TWO TIMES, TWO UNKNOWNS: A POROUS BRUSH NODULE CLOSING ON A WAFER

A model brush nodule is a flat porous disc of radius a and thickness H, sealed on top and pressed towards a smooth wafer through a viscous surfactant cleaner. Its permeability k and the cleaner's viscosity η are unknown. The task is to find both from the way the gap closes.

1. The record

The following values are made for this exercise and rounded as data are. Each ± is one standard error, and the errors are taken as independent.

Disc radius: a = 1.00 ± 0.01 mm
Disc thickness: H = 0.100 ± 0.002 mm
Constant net load: F = 0.0100 ± 0.0001 N
Starting gap: h₀ = 50 µm
Time from release to contact: T = 0.468 ± 0.004 s
Last stretch before contact: δ = 1.00 ± 0.01 µm
Time spent in that last stretch: τ = 79 ± 1 ms
Time from release until the gap is h₁ = 10 µm: T₁ = 43 ± 1 ms

The gaps h₀ and h₁ are taken as free of error. T and τ will serve for the inference. T₁ is held back to test it.

Pause and predict: would T alone suffice to find k and η?

It would not: one time gives one equation for two unknowns. The derivation will show which combination of k and η it fixes, and how τ separates them.

2. From load to closing speed

The premises are these. The disc is rigid, smooth and parallel to the wafer. The cleaner is an incompressible Newtonian liquid that fills the pores, and its inertia is neglected, as is that of the disc. Both h and H are much smaller than a. The permeability is isotropic and uniform. The radial velocity of the liquid is set to zero at both faces of the film. The pressure p is measured from the ambient value, which holds at the rim r = a of both film and pores. Contact means h = 0, and no surface forces act.

At height z above the wafer the radial velocity in the film is

u = z(h − z)(−dp/dr)/(2η).

Integrating over z from 0 to h gives a flow per unit circumference of h³(−dp/dr)/(12η). The porous disc offers a second path. By Darcy's law it carries kH(−dp/dr)/η per unit circumference, with the pressure taken as uniform through its thickness.

Pause and predict: do the two paths add like conductances in parallel or like resistances in series?

They act in parallel, because the same radial pressure gradient drives both. Let V = −dh/dt be the closing speed. The volume πr²V displaced per unit time inside radius r must cross the circumference 2πr, so

(h³/12 + kH)(−dp/dr)/η = rV/2.   (1)

Define a length b by

b³ = 12kH.   (2)

Integrating (1) inwards from the rim gives

p = 3ηV(a² − r²)/(h³ + b³).   (3)

The pressure carries the load. Integrating 2πr p from 0 to a gives

F = 3πηa⁴V/[2(h³ + b³)].   (4)

With the abbreviation

A = 3πηa⁴/(2F),   (5)

the law of motion becomes

−dh/dt = (h³ + b³)/A.   (6)

The length b has a plain meaning: at h = b the film and the pores carry equal flows.

The assumption of uniform pressure through the disc can be checked against (3). Darcy's law and incompressibility make p obey Laplace's equation in the pores. The radial part of the Laplacian of (3) is −4p₀/a², where p₀ is the pressure at the centre, so the vertical part is +4p₀/a². The vertical slope vanishes at the sealed top. The pressure difference across the disc is therefore estimated as 2p₀(H/a)², which is 2.0 % of p₀ here.

3. Why contact takes a finite time

Pause and predict: as h goes to zero, does the closing speed in (6) go to zero?

It does not. It tends to b³/A, because the pores still drain the liquid when the film no longer can. The gap therefore closes at a finite speed.

To find the time, put h = bx in (6). The time needed to go from gap h to contact is

t(h) = (A/b²) G(h/b),   (7)

where G(x) is the integral of 1/(1 + u³) over u from 0 to x. Partial fractions give

G(x) = (1/6) ln[(1 + x)²/(x² − x + 1)] + (1/√3){arctan[(2x − 1)/√3] + π/6}.

For large x the logarithm tends to zero and the arctangent to π/2, so G tends to 2π/(3√3). For an initially thick film, h₀ ≫ b, the contact time is thus

tc = 2πA/(3√3 b²) = π²ηa⁴/[√3 F (12kH)^(2/3)].   (8)

Pause and predict: what share of tc is spent at gaps below b?

The share is G(1)/G(∞), or 69.1 %. Most of the time passes where the pores carry more liquid than the film.

4. A first estimate by hand

Close to contact the speed is nearly b³/A, so the last stretch takes about

τ ≈ Aδ/b³.   (9)

Pause and predict: which combination of tc and τ gets rid of A?

Both times are proportional to A, so their ratio is free of it. Dividing (8) by (9) gives tc/τ = 2πb/(3√3 δ), or

b = [3√3/(2π)] δ tc/τ.   (10)

No viscosity, load or disc radius is needed for b. With T in place of tc, (10) gives b ≈ 4.90 µm. Equation (2) then yields k ≈ 9.80 × 10⁻¹⁴ m².

For the viscosity, (9) gives A = b³τ/δ, and (5) gives

η = 2FA/(3πa⁴).   (11)

The first estimate is η ≈ 0.0197 Pa s.

5. Removing the two approximations

The hand estimate treats h₀ as infinite and the speed in the last stretch as constant.

Pause and predict: in which direction does each approximation push b?

The film starts at a finite gap, so T is shorter than tc, and using T in (10) makes b too small. The disc slows down as it approaches contact, so the mean speed δ/τ exceeds the final speed b³/A, and using it makes b too large. The two biases have opposite signs.

Both disappear if (7) is applied to each measured time:

T = (A/b²) G(h₀/b) and τ = (A/b²) G(δ/b).

Their ratio leaves one equation for b:

G(h₀/b)/G(δ/b) = T/τ.   (12)

It has no more than one solution. To see this, write the left side as 1 plus the integral of 1/(h³ + b³) from δ to h₀, divided by the same integral from 0 to δ. Multiply both integrands by δ³ + b³. For h > δ the function (δ³ + b³)/(h³ + b³) rises with b, and for h < δ it falls. The ratio therefore rises steadily with b and can meet the value T/τ once at most.

Solving (12) numerically gives

b = 4.91 µm.

The rest follows in three steps.

From (2): k = b³/(12H) = 9.85 × 10⁻¹⁴ m².
From (7): A = b²T/G(h₀/b) = 9.36 × 10⁻¹² m² s.
From (11): η = 0.0199 Pa s.

With this b, the finite start makes T shorter than tc by 0.40 %, while the mean speed in the last stretch exceeds the final speed by 0.21 %.

6. How errors in the data carry through

The hand formulas show the sensitivities as powers. Inserting (10) into (2) and (11), with T for tc, gives

k ∝ T³δ³/(τ³H),
η ∝ F T³δ²/(τ²a⁴).

Pause and predict: by how many per cent does k change if τ is read 1 % too long?

It falls by 2.9 %, since b varies as 1/τ and k as b³.

For small independent errors the relative variances add, each multiplied by the square of its exponent. Write s(X) for the relative standard error of X. Then

s(k)² = 9s(T)² + 9s(τ)² + 9s(δ)² + s(H)²,   (13)
s(η)² = 9s(T)² + 4s(τ)² + 4s(δ)² + s(F)² + 16s(a)².   (14)

These are the contributions, each being exponent times relative error, without its sign:

To k: T gives 2.6 %, τ gives 3.8 %, δ gives 3.0 %, H gives 2.0 %.
To η: T gives 2.6 %, τ gives 2.5 %, δ gives 2.0 %, F gives 1.0 %, a gives 4.0 %.

Added in quadrature they amount to 5.8 % for k and 5.8 % for η. The inferred parameters are

k = (0.099 ± 0.006) µm²,
η = (0.0199 ± 0.0012) Pa s.

The powers come from the hand formulas, whereas the values come from (12). A second solution of (12) shows whether the two fit together. If T is raised by its standard error, the relative change of b is 1.01 times that of T, where (10) predicts 1. If τ is raised by its standard error, the factor is −1.00, where (10) predicts −1 for small changes. The shifts in k and η between the first estimate and the refined solution are also smaller than their standard errors.

Pause and predict: which single measurement should be improved first to sharpen k, and which to sharpen η?

For k it is τ, and for η it is the radius a, which enters as a⁻⁴, so that its relative error counts four times. Halving the error of τ alone would bring the error of k down to 4.8 %.

7. What the contact time alone can tell

The errors of k and η are not independent, because both parameters are built from the same T, τ and δ. Rearranging (8) shows what they share:

η/k^(2/3) = √3 F tc (12H)^(2/3)/(π²a⁴).   (15)

Neither τ nor δ appears. The contact time fixes this combination, and τ then separates its two parts. Its relative variance is

s(T)² + s(F)² + 16s(a)² + (4/9)s(H)²,

which gives a relative error of 4.4 %. Treating the errors of k and η as independent would give 7.0 %, which is too large.

Pause and predict: the load is raised to 0.0200 N with the same disc, cleaner and starting gap. What is the new time to contact?

The length b does not depend on the load, and A is proportional to 1/F. By (7) every time in the record scales as 1/F, so the new time is TF/F′ = 0.234 s, with F′ the new load. Neither k nor η has to be known for this forecast.

8. The held-back time

Two data always fit two parameters if (12) has a solution, so the fit itself does not test the model. T₁ does. According to (7), the time from release to the gap h₁ should be

T₁ = (A/b²)[G(h₀/b) − G(h₁/b)].   (16)

Pause and predict: is this time governed mainly by the pores or by the film?

Here h₁ is larger than b, so throughout this stage the film carries more liquid than the pores. T₁ thus tests the inferred parameters in a regime other than that of the last stretch.

Equation (16) gives 42.9 ms. To find its error, let β be the fractional fall of this time per fractional rise of b at fixed A. Differentiating the integral of A/(h³ + b³) gives

β = 3 J₂/J₁,

where J₁ and J₂ are the integrals of 1/(1 + x³) and 1/(1 + x³)² from h₁/b to h₀/b. Here β = 0.135. Since A ∝ T³δ²/τ² and b ∝ Tδ/τ, the predicted time varies with T to the power 3 − β, with δ to the power 2 − β and with τ to the power −(2 − β). Its standard error is therefore 1.7 ms.

The measured value is 43 ± 1 ms. The difference between prediction and measurement is smaller than their combined standard error, so the held-back time is consistent with the model.

9. The same disc without pores

Pause and predict: set k = 0 and keep everything else. How long does contact take now?

With b = 0, (6) becomes −dh/dt = h³/A. The time to go from h₀ to a smaller gap h is

t = (A/2)(1/h² − 1/h₀²).   (17)

This grows without bound as h goes to zero, so under the stated premises an impermeable smooth disc never reaches contact. With the inferred A it needs 468 s to reach a gap of 0.1 µm. The porous disc touches the wafer after 0.468 s.

The contrast also explains why the inversion works. The finite speed at contact exists because of the pores, and the last stretch measures that speed. Together with the total time it gives b, then k, and finally η.

Setting b = 0 in (6) takes away the finite contact time, as the plot of the time from release to gap h shows for the disc with and without pores, both with the inferred A and a starting gap of 50 µm. The two curves nearly coincide while the gap is much larger than the inferred b = 4.91 µm, and they separate as it closes past b. With pores the time levels off at T, whereas without them it keeps rising as the gap shrinks.

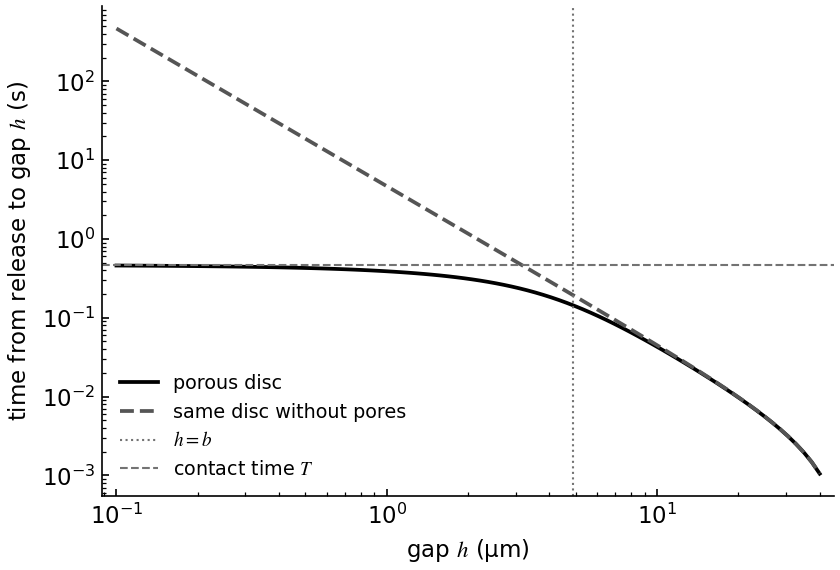

